# Mott hopping in a defective oxide film: limits and scaling

## Statement

**Premises.** Localised states fill a film of thickness $d$ with constant density $g$ (per volume and energy) over an energy window $\Delta$ above the starting level. Their wavefunctions decay as $e^{-r/b}$, with $b<d$. A hop of length $R>b$ and upward energy $W$ has a rate proportional to $e^{-2R/b-W/kT}$. The conductivity along the film is $\sigma=\sigma_0e^{-S}$, where $\sigma_0$ is independent of $T$ and $S$ is the smallest hopping exponent.

**Bulk regime**, $d\to\infty$ and $W<\Delta$:

$$R_3=\left(\frac{9b}{8\pi g kT}\right)^{1/4},\qquad S=\frac{8R_3}{3b}=\left(\frac{T_0}{T}\right)^{1/4},\qquad T_0=\frac{8^3}{9\pi k g b^3}.$$

Thus $\ln\sigma$ falls linearly with $T^{-1/4}$. With the leading thickness correction,

$$S\simeq\frac{8R_3}{3b}+\frac{R_3^2}{4bd}\qquad(R_3\ll d).$$

**Thin regime**, $R\gg d$ and $W<\Delta$:

$$R_2=\left(\frac{b}{\pi g d\,kT}\right)^{1/3},\qquad S\simeq\frac{3R_2}{b}+\frac{d^2}{6bR_2}.$$

**Activated regime**, where the unrestricted optimum would need $W>\Delta$:

$$S=\frac{2R_c}{b}+\frac{\Delta}{kT},$$

with $R_c$ independent of $T$. For $d\to\infty$, $R_c=R_\Delta=(3/4\pi g\Delta)^{1/3}$.

## Dimensional analysis

In the bulk regime $b$ and $gkT$ form one dimensionless group, $q=gkTb^3$, so $S$ depends on $q$ alone. Dimensions leave that function free; minimisation fixes it as $S=(8^3/9\pi q)^{1/4}$. The film adds the group $d/b$, and the window adds $\Delta/kT$.

| Regime | Leading scaling |
|---|---|
| Bulk | $S\propto T^{-1/4}g^{-1/4}b^{-3/4}$ |
| Thin | $S\propto T^{-1/3}(gd)^{-1/3}b^{-2/3}$ |
| Activated | $S-2R_c/b\propto\Delta/T$ |

## Proof

**Counting states.** Let $\bar V(R)$ be the part of a ball of radius $R$ that lies inside the film, averaged over the position of its centre. A plane displaced by $z$ from the centre lies inside for a fraction $1-|z|/d$ of the positions. Integrating the disc areas $\pi(R^2-z^2)$ with this weight gives

$$\bar V=\begin{cases}\dfrac{4\pi R^3}{3}\left(1-\dfrac{3R}{8d}\right),&R\le d,\\\pi d\left(R^2-\dfrac{d^2}{6}\right),&R\ge d.\end{cases}$$

Requiring one state within reach, $gW\bar V=1$, gives the exponent

$$F(R)=\frac{2R}{b}+\frac{1}{gkT\,\bar V(R)}.$$

**One minimum.** Put $x=R/d$ and $u=\bar V/\pi d^3$. The sign of $(1/u)''$ is that of $2u'^2-uu''$, which equals $x^4[5(2-x)^2+4/3]$ for $x\le1$ and $6x^2+1/3$ for $x\ge1$. Both are positive, and $u'$ is continuous at $x=1$. Hence $F$ is convex and has one minimum.

**Bulk.** For $d\to\infty$, $F'=0$ reads $2/b=9/(4\pi gkTR^4)$, which gives $R_3$. The energy term is then $2R_3/3b$, and the sum is $8R_3/3b$. Finite $d$ raises the energy term by the fraction $3R_3/8d$ to first order. The shift of the minimum contributes at second order, so $S$ rises by $R_3^2/4bd$.

**Thin.** With $\bar V\simeq\pi dR^2$, $F'=0$ gives $R_2$ and an energy term $R_2/b$. The factor $1-d^2/6R^2$ in $\bar V$ raises this term by $d^2/6bR_2$.

**Activated.** The condition $W\le\Delta$ means $R\ge R_c$, where $g\Delta\bar V(R_c)=1$. If the unrestricted minimum lies below $R_c$, convexity places the restricted minimum at $R_c$.

## Crossovers and numbers

Setting $F'=0$ at $R=d$ gives the bulk–thin crossover

$$\frac{gkT\,d^4}{b}=\frac{1}{\pi}\left(\frac{6}{5}\right)^2.$$

In the bulk count, $W=2R_3kT/3b$ reaches $\Delta$ at $kT_\Delta=3b\Delta/2R_\Delta$.

The model of an oxygen-deficient ZrO₂ film has $d=$ 20 nm and $T=$ 30 K, with assumed values $b=$ 1 nm, $g=$ 10²⁰ eV⁻¹ cm⁻³ and $\Delta=$ 0.1 eV. It gives:

- $R_3=$ 6.10 nm, so $d/R_3=$ 3.28
- $W=$ 10.5 meV in the bulk count
- $T_0=$ 2.10 × 10⁶ K
- $S=$ 16.27 in bulk, 16.73 with the thickness correction, and 16.78 from numerical minimisation of $F$

The thickness correction multiplies $\sigma$ by 0.628.

Setting $F'=0$ at $R=d$ gives the bulk–thin crossover, marked here on a plot of $S$ against film thickness $d$, with $T=$ 30 K, $b=$ 1 nm and $g=$ 10²⁰ eV⁻¹ cm⁻³ held fixed. The numerical minimum of $F$ follows the leading thin law $3R_2/b$ in the thinnest films and approaches the bulk value $8R_3/3b$ in thick ones. At the crossover, $d=$ 6.49 nm, it lies above both.

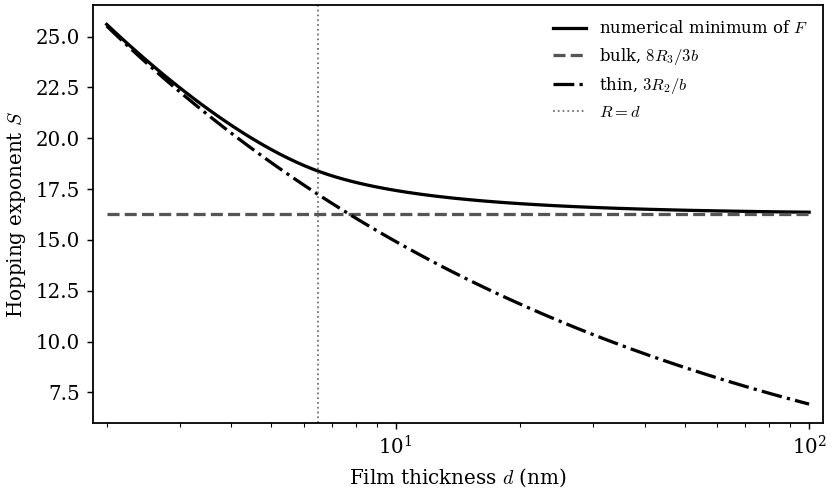

Each row below varies one parameter and holds the others at these values. Crossovers to activation and to $R=b$ use the bulk count.

| Parameter | Lower crossover | Upper crossover |
|---|---|---|
| $T$ | thin below 0.332 K | activated above 605 K |
| $g$ (eV⁻¹ cm⁻³) | thin below 1.11 × 10¹⁸ | $R=b$ at 1.39 × 10²³ |
| $b$ | activated below 0.0496 nm | $R=b$ at 11.1 nm |
| $d$ | thin below 6.49 nm | none: bulk as $d\to\infty$ |

At $R=b$ the bulk exponent has dropped to $8/3$ and the premise $R>b$ ends. In the thin regime $W\simeq kTR_2/b$ grows as $g$ falls. At leading order it reaches $\Delta$ at $g=(kT)^2/(\pi db^2\Delta^3)$, here 1.06 × 10¹⁷ eV⁻¹ cm⁻³, below which hopping is activated.

The exponents above are for conduction along the film; leakage across it is not treated.